# Tikhonov inversion of a relaxation-time distribution: what if $f=A^*w$ fails?

**The result I lean on.** The data are $y^\delta=Af+\eta$ with $A$ bounded and $\|\eta\|\le\delta$, and the reconstruction is $f_a=(A^*A+a)^{-1}A^*y^\delta$ with $a>0$. If $f=A^*w$ with $w\neq0$, then $a=\delta/\|w\|$ gives $\|f_a-f\|\le\sqrt{\delta\|w\|}$.  The assumption I test is $f=A^*w$.

## Where it enters

For singular values $\sigma\ge0$,

$$\frac{1}{2\sqrt a}-\frac{\sigma}{\sigma^2+a}=\frac{(\sigma-\sqrt a)^2}{2\sqrt a\,(\sigma^2+a)}\ge 0 .$$

This bounds the noise error by $\delta/(2\sqrt a)$ without any condition on $f$. The bias is $a(A^*A+a)^{-1}f$. Here I insert $f=A^*w$, and the same inequality gives $\sqrt a\,\|w\|/2$. So the assumption enters through the bias alone.

## A model where I can check it

I take a model gate-oxide stack: a leakage resistance $R$ in parallel with a constant-phase element. With time dependence $e^{i\omega t}$,

$$Z=\frac{R}{1+(i\omega\tau_0)^\phi},\qquad \tfrac12<\phi<1 .$$

With $s=\ln(\tau/\tau_0)$ and $x=-\ln(\omega\tau_0)$, the distribution $f$ obeys

$$-\operatorname{Im}Z=\int_{-\infty}^{\infty}\frac{f(s)}{2\cosh(x-s)}\,ds .$$

This is my $A$, self-adjoint on $L^2(\mathbb R)$. I use $\hat f(k)=\int f(s)e^{-iks}ds$ and $\|f\|^2=\frac1{2\pi}\int|\hat f|^2dk$. The convolution theorem turns $A$ into multiplication by

$$\lambda(k)=\frac{\pi}{2\cosh(\pi k/2)} .$$

Continuing $Z$ to negative real $i\omega\tau_0$ and taking its imaginary part gives

$$f(s)=\frac{R}{2\pi}\,\frac{\sin\pi\phi}{\cosh\phi s+\cos\pi\phi}.$$

Residues in a rectangle of height $2\pi/\phi$ then give

$$\hat f(k)=\frac{R}{\phi}\,\frac{\sinh\pi k}{\sinh(\pi k/\phi)} .$$

I define $p=2(1-\phi)/\phi$. For large $k$, $\hat f\simeq(R/\phi)e^{-\pi pk/2}$ and $\lambda\simeq\pi e^{-\pi k/2}$, so

$$\frac{\hat f}{\lambda}\simeq\frac{R}{\pi\phi}\,e^{\pi(1-p)k/2}.$$

The function $w$ exists in $L^2$ if and only if $p>1$, that is $\phi<2/3$. For $\phi\ge2/3$ I have to drop the assumption.

## The leading bias without it

The bias $b(a)$ is now an explicit integral:

$$b(a)^2=\frac1\pi\int_0^\infty \hat f(k)^2\left(\frac{a}{a+\lambda(k)^2}\right)^2dk .$$

I substitute $t=\pi^2e^{-\pi k}/a$, so $dk=-dt/(\pi t)$. Since $\hat f\le(R/\phi)e^{-\pi pk/2}$ and $\lambda^2\ge at/4$, dominated convergence lets me use the large-$k$ forms as $a\to0$. What remains is a Mellin transform:

$$b^2\simeq\frac{R^2}{\pi^2\phi^2}\left(\frac{a}{\pi^2}\right)^{p}\int_0^\infty\frac{t^{p-1}}{(1+t)^2}\,dt,\qquad \int_0^\infty\frac{t^{p-1}}{(1+t)^2}\,dt=\frac{\pi(1-p)}{\sin\pi p},$$

for $0<p<2$, with value 1 at $p=1$. Hence

$$b\simeq C a^{p/2},\qquad C=\frac{R}{\phi\,\pi^{1+p}}\sqrt{\frac{\pi(1-p)}{\sin\pi p}} .$$

For $p<1$ this replaces the $\sqrt a$ law. Minimising $E=\delta/(2\sqrt a)+Ca^{p/2}$ gives

$$\sqrt a=\left(\frac{\delta}{2pC}\right)^{1/(1+p)},\qquad E=(1+p)\,C\,a^{p/2}\propto\delta^{\,p/(1+p)} .$$

## How large is it?

I take an assumed $\phi=$ 0.8, hence $p=$ 0.50, and an assumed noise norm $\delta/R=$ 0.01. Then I lower the noise by a factor of 100. Errors are in units of $R$.

| $\delta/R$ | $\sqrt a$ | $Ca^{p/2}$ | $b$ from the full integral | $E$ |
|---|---|---|---|---|
| 0.01 | 0.108 | 0.0925 | 0.0927 | 0.139 |
| 1.00 × 10⁻⁴ | 0.00502 | 0.0199 | 0.0199 | 0.0299 |

Had I trusted $f=A^*w$ and scaled the first bound by $\sqrt\delta$, I would have promised 0.0139 in the second row. The correction to that promise is $+$0.0160, larger than the promise itself and equal to 3.0 % of $\|f\|$. The bound falls by a factor of 4.64, not 10.

I also want to know whether this loss is real or a weakness of the triangle inequality. Let $n$ be the noise error and $v$ the bias vector, with $\|v\|=b$. The mean of $\|v+n\|^2$ and $\|v-n\|^2$ is $b^2+\|n\|^2\ge(b+\|n\|)^2/2$, and both signs of the noise are allowed. Since $\lambda$ takes every value in $(0,\pi/2]$ and $\sqrt a<\pi/2$ here, $\|n\|$ comes arbitrarily close to $\delta/(2\sqrt a)$. The worst-case error at the second $a$ is therefore at least 0.0211, using the full integral for $b$. That exceeds the promised 0.0139, so the extrapolated bound is false for this model.

Bounding the worst-case error from below by $(b+\delta/(2\sqrt a))/\sqrt2$ can be repeated at every noise level, and the plot shows the result against the factor by which the noise is lowered from $\delta/R=$ 0.01, with $\phi=$ 0.8 fixed and $a$ chosen anew each time by the formula for $\sqrt a$. The promise starts on the upper bound $E$ but falls more steeply, and it drops below the lower bound near a factor of 8. Beyond that crossing the promised error cannot be guaranteed with this choice of $a$, and the gap widens as the noise falls.

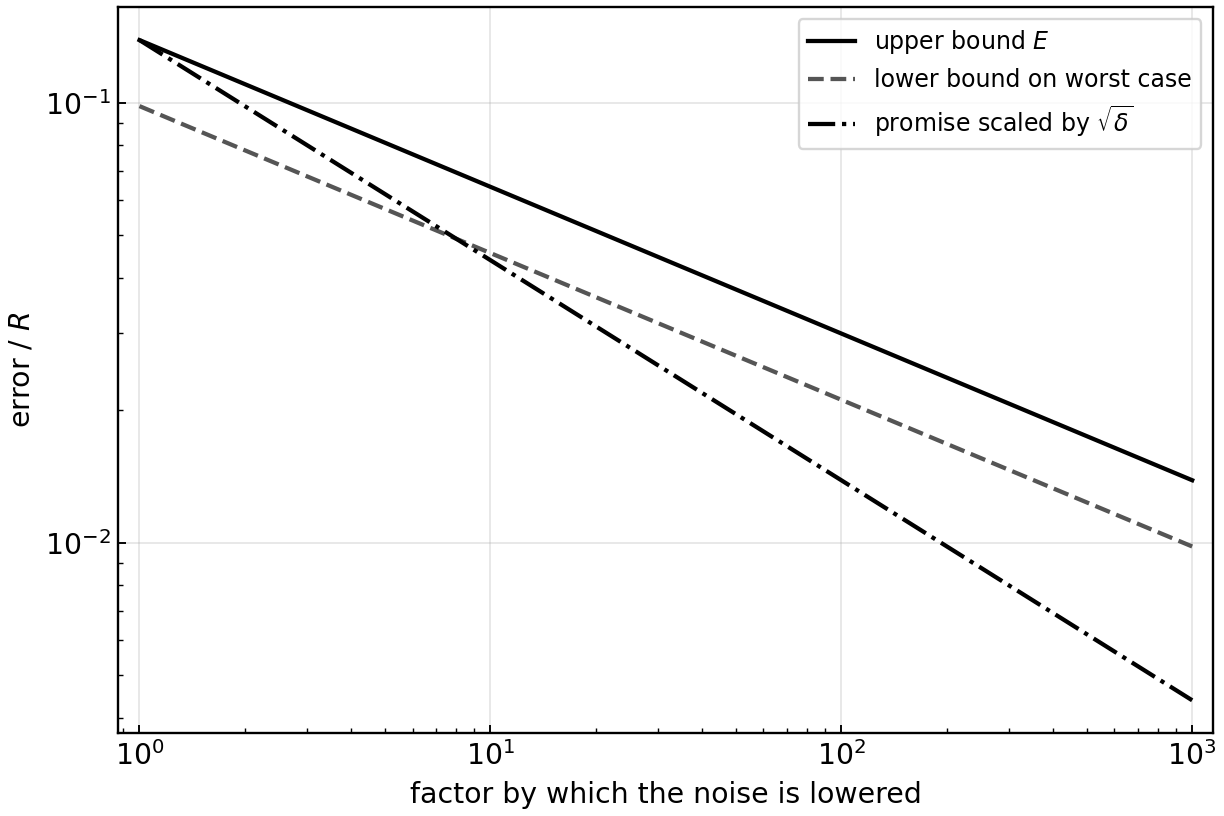

